# Choosing a fixed metal share for a bonding state

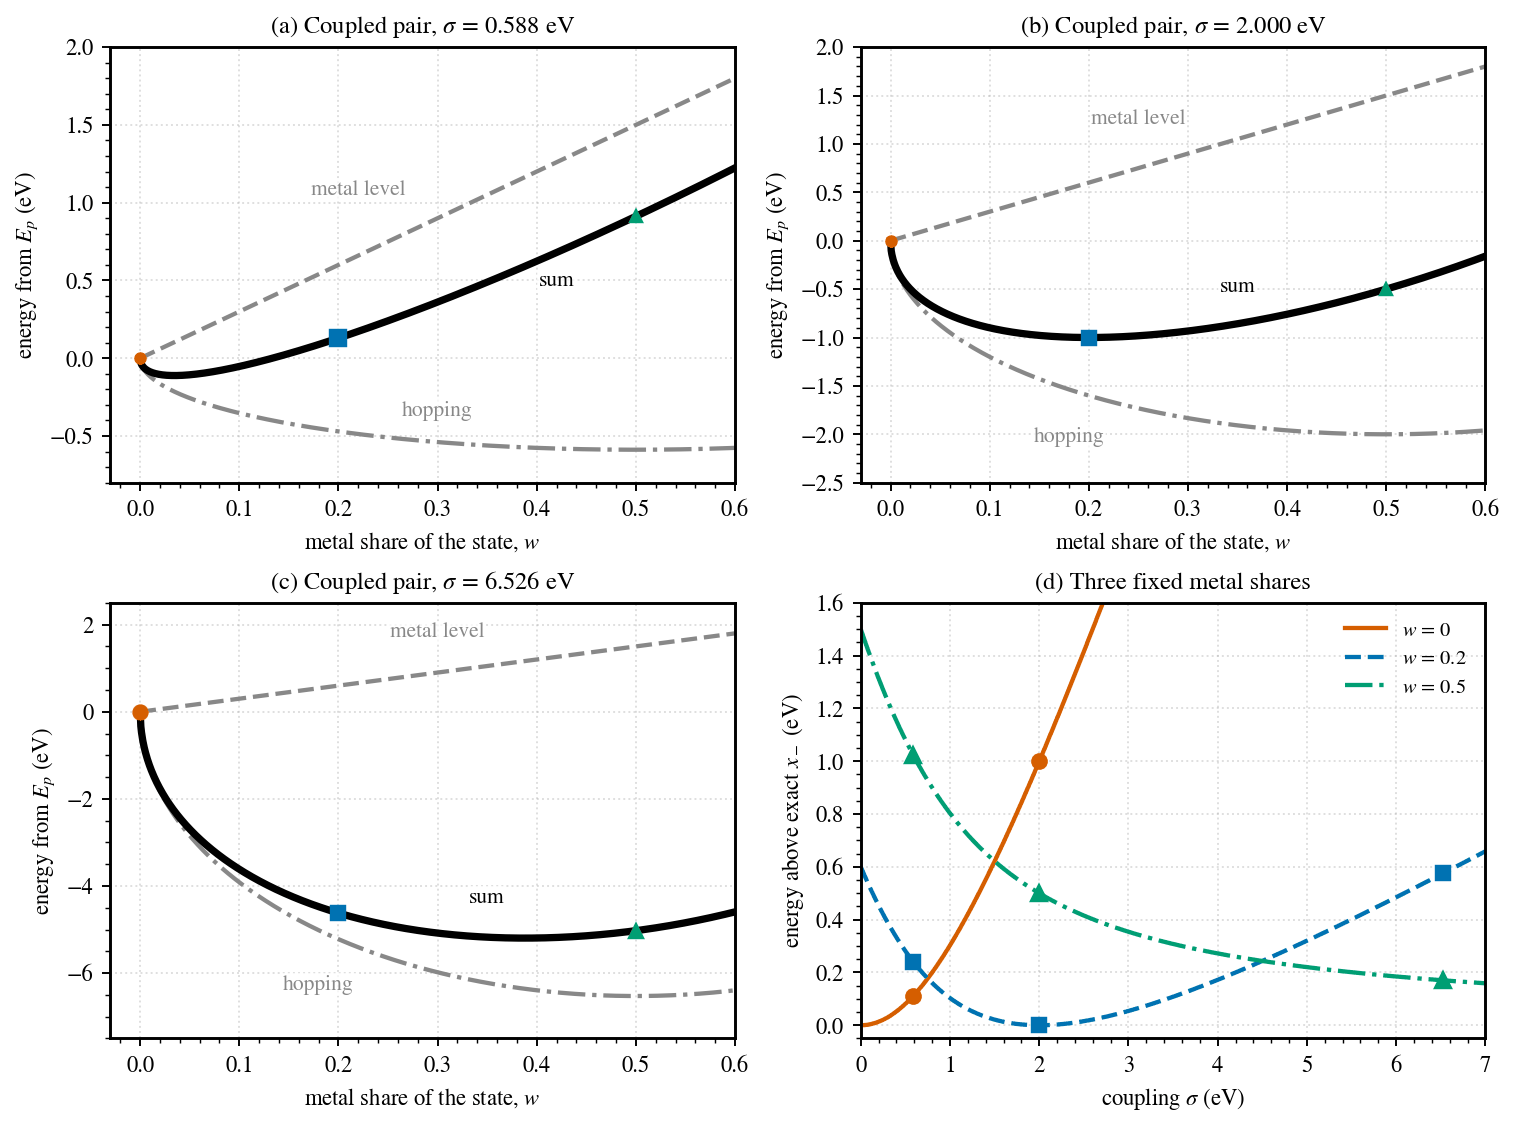

**Question**

I'm modelling the lower state of a metal s level coupled to an oxygen p level. To keep things simple, I want to fix the metal share $w$ at 0, 0.2 or 0.5 instead of solving for it each time. How do I use these plots to choose, and what if one value has to serve many pairs with different couplings?

**Reply**

For a single pair, use panel (d). Find your coupling $\sigma$ on the horizontal axis, go up, and take the first curve you meet. Its height is the energy error, measured from the exact lower level $x_-$. A fixed share can never give an energy below that level, so lowest is best.

Going from left to right, the lowest curve is orange, then blue, then teal. The first change of colour along that bottom edge is your switch from $w=0$ to $w=0.2$; read its $\sigma$ off the axis. Ignore the orange–teal crossing: blue runs below it, so it matters only if 0.2 is not on your list.

The second switch is easy to calculate. The metal level lies 3 eV above the oxygen level $E_p$ in this two-level model, so the energy from $E_p$ is

$$E(w)=3w-2\sigma\sqrt{w(1-w)}\quad\text{(in eV)}.$$

The first term is the cost of occupying the metal, the second the gain from hopping. Going from $w=0.2$ to $w=0.5$ costs another 0.9 eV on the metal and gains another $0.2\sigma$ from hopping. The two balance at $\sigma=0.9/0.2=4.5$ eV, where blue and teal cross. The same balance between $w=0$ and $w=0.2$ will check your reading of the first switch.

Panels (a) and (c) show the trade on either side. At the blue square in (a), the dashed line has risen by 0.6 eV while the hopping curve has dropped by only about 0.47 eV. That much mixing is worse than none, even though a little mixing would help: the black minimum is well to the left of the square. In (c), moving from the square to the triangle lowers the hopping curve by about 1.3 eV, which more than pays for the extra 0.9 eV.

**If one share must serve many pairs**

Now you have to say what "best" means. Take the couplings in (a) and (c) as the ends of your range. They are the smallest and largest values in a model of a disordered M₂O₃ oxide with equal metal levels and no metal–metal hopping; its energies are round numbers, only roughly those of indium oxide.

*Smallest worst error.* Compare the highest point of each curve within the range:

- **Blue** is worst at the strong-coupling end, at about 0.58 eV.
- **Teal** is worst at the weak-coupling end, at about 1.0 eV.
- **Orange** has left panel (d) by the strong-coupling end, but you can recover its error from (c). It is the vertical distance from the orange circle down to the black minimum, more than 5 eV.

So choose $w=0.2$.

*Smallest average error.* This looks as if it needs the whole distribution of couplings, because the curves in (d) bend. It needs only the mean. All three errors are measured from the same exact level, so that level cancels when you subtract one from another:

$$\text{error}(0.2)-\text{error}(0.5)=0.2\,\sigma-0.9\quad\text{(in eV)}.$$

The difference is a straight line in $\sigma$, so its average over the pairs depends only on the average $\sigma$. Put your mean coupling on the axis of (d) and choose the lowest curve there, just as you would for a single pair. The *height* at that point is not your average error, though; for that you do need the distribution.

Use the plain mean, not the root mean square. For the oxide model the rms coupling is 4.98 eV, which is above the second switch, but the mean can be smaller than the rms. That number alone therefore doesn't settle whether 0.2 or 0.5 wins on average.

In short, use the bottom edge of (d) for one pair, the highest point of each curve for a guaranteed limit, and the bottom edge at the mean coupling for the best average.